**Perfect conductor, Meissner sphere and cold copper: which one remembers its history?**

**Problem**

A model high-purity Cu sphere at 4 K has radius a = 1 cm and an assumed conductivity σ = 10¹⁰ S/m. The uniform field is B₀ = 0.01 T.

- Path 1: cool in B₀, wait until B₀ fills the copper, then switch the field off.
- Path 2: cool in zero field, then switch B₀ on.

Find the magnetic moment m at t = 0.2 s after each switch. Compare it with a perfect conductor and a Meissner sphere of the same radius. When has the copper's moment fallen to 1 % of its initial size?

Premises: the switch is a step; J = σE holds locally with constant σ; the copper has permeability μ₀; displacement current is omitted. The two comparison spheres enter their state during cooling, have screening depths ≪ a, and the Meissner sphere stays wholly in the Meissner state. Moments are positive along B₀.

**Solution**

*1. Moment from the inner field.* Let the inside field be uniform, B_in, and the applied field B_a. Outside, a dipole adds to B_a. Continuity of the radial field at r = a gives

B_in = B_a + μ₀m/(2πa³), so m = 2πa³(B_in − B_a)/μ₀.

The scale is m₀ = 2πa³B₀/μ₀ = 0.0500 A m².

*2. Perfect conductor.* Combining E = Λ ∂J/∂t with ∇×E = −∂B/∂t and ∇×B = μ₀J gives

∇²(∂B/∂t) = (μ₀/Λ) ∂B/∂t.

Changes of B are screened within a depth √(Λ/μ₀), so the deep field keeps its value from cooling. After path 1, B_in = B₀ and B_a = 0: m = +m₀. After path 2, B_in = 0 and B_a = B₀: m = −m₀.

*3. Meissner sphere.* B_in = 0 on either path, so m = −m₀ in the field and m = 0 without it.

*4. Copper, path 1.* Write A_φ = u(r,t) sin θ. With E = −∂A/∂t, inside the sphere

u″ + 2u′/r − 2u/r² = μ₀σ ∂u/∂t.

Outside, u = μ₀m/(4πr²). For t > 0, u and u′ are continuous, so au′ + 2u = 0 at r = a. The modes j₁(kr) exp(−k²t/μ₀σ) then require sin ka = 0, or ka = nπ with n = 1, 2, … Mode n decays at the rate n²/τ, where

τ = μ₀σa²/π² = 0.127 s.

The step leaves u = B₀r/2 inside. Projecting this on the modes with weight r² gives mode n the surface value 3B₀a/(n²π²). Since m = 4πa²u(a)/μ₀,

m(t) = m₀ f(t), f(t) = (6/π²) Σ exp(−n²t/τ)/n².

Here f(0) = 1, the perfect-conductor value. At t/τ = 1.57, f = 0.127.

*5. Copper, path 2.* By linearity, the response to switching on is the opposite: m(t) = −m₀ f(t).

**Results (m in A m²)**

| Stage | Perfect conductor | Meissner | Cu |
|---|---|---|---|
| Path 1, before switch (B₀ on) | 0 | −0.0500 | 0 |
| Path 1, t after switch (B₀ off) | +0.0500 | 0 | +0.00633 |
| Path 2, before switch (B₀ off) | 0 | 0 | 0 |
| Path 2, t after switch (B₀ on) | −0.0500 | −0.0500 | −0.00633 |

*6. Loss of memory.* Keeping n = 1 and setting f = p = 1 % gives

t_p = τ ln[6/(π²p)] = 0.523 s.

At t_p the terms n ≥ 2 add a fraction 1.1 × 10⁻⁶ of the n = 1 term.

The plot below shows the copper's moment m/m₀ after the switch on path 1, for a = 1 cm and σ = 10¹⁰ S/m, with both axes logarithmic. At early times the full sum is close to 1, while the n = 1 term alone starts from only 0.61. The two curves then merge, and they cross the level p together at t_p.

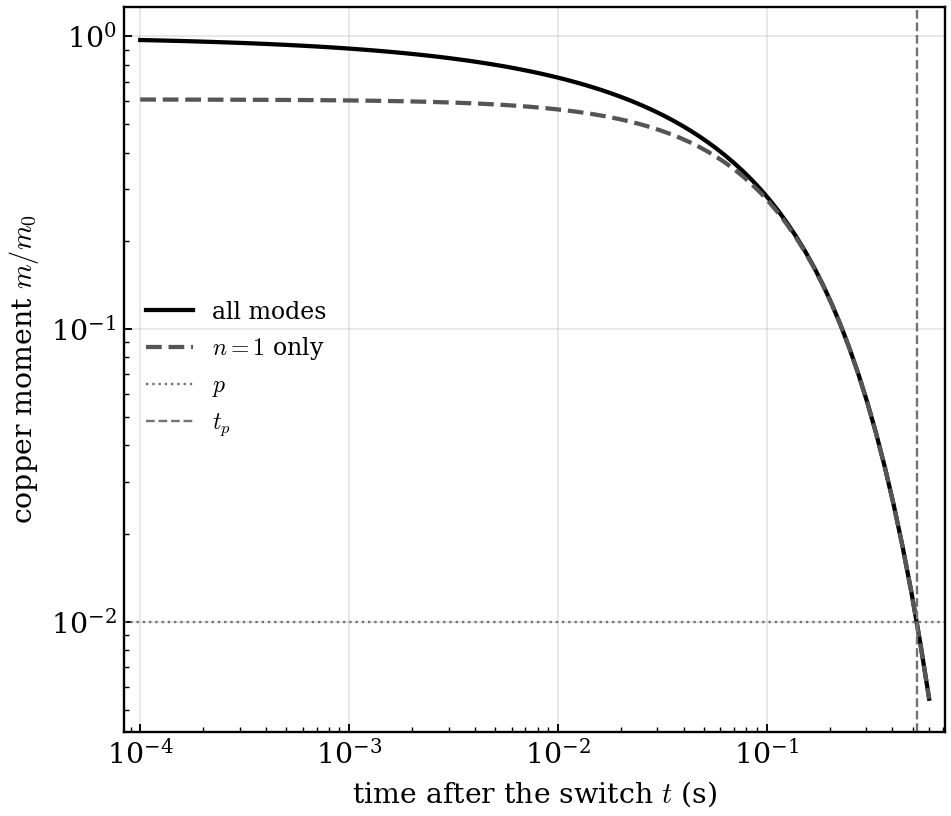

**Reading the table.** With B₀ on, the perfect conductor has m = 0 or −m₀, depending on its path; the Meissner sphere has −m₀ on both. Copper also forgets its path for t ≫ τ, but its moment then tends to zero even in the field. The Meissner state is thus identified by a lasting −m₀ after cooling in the field.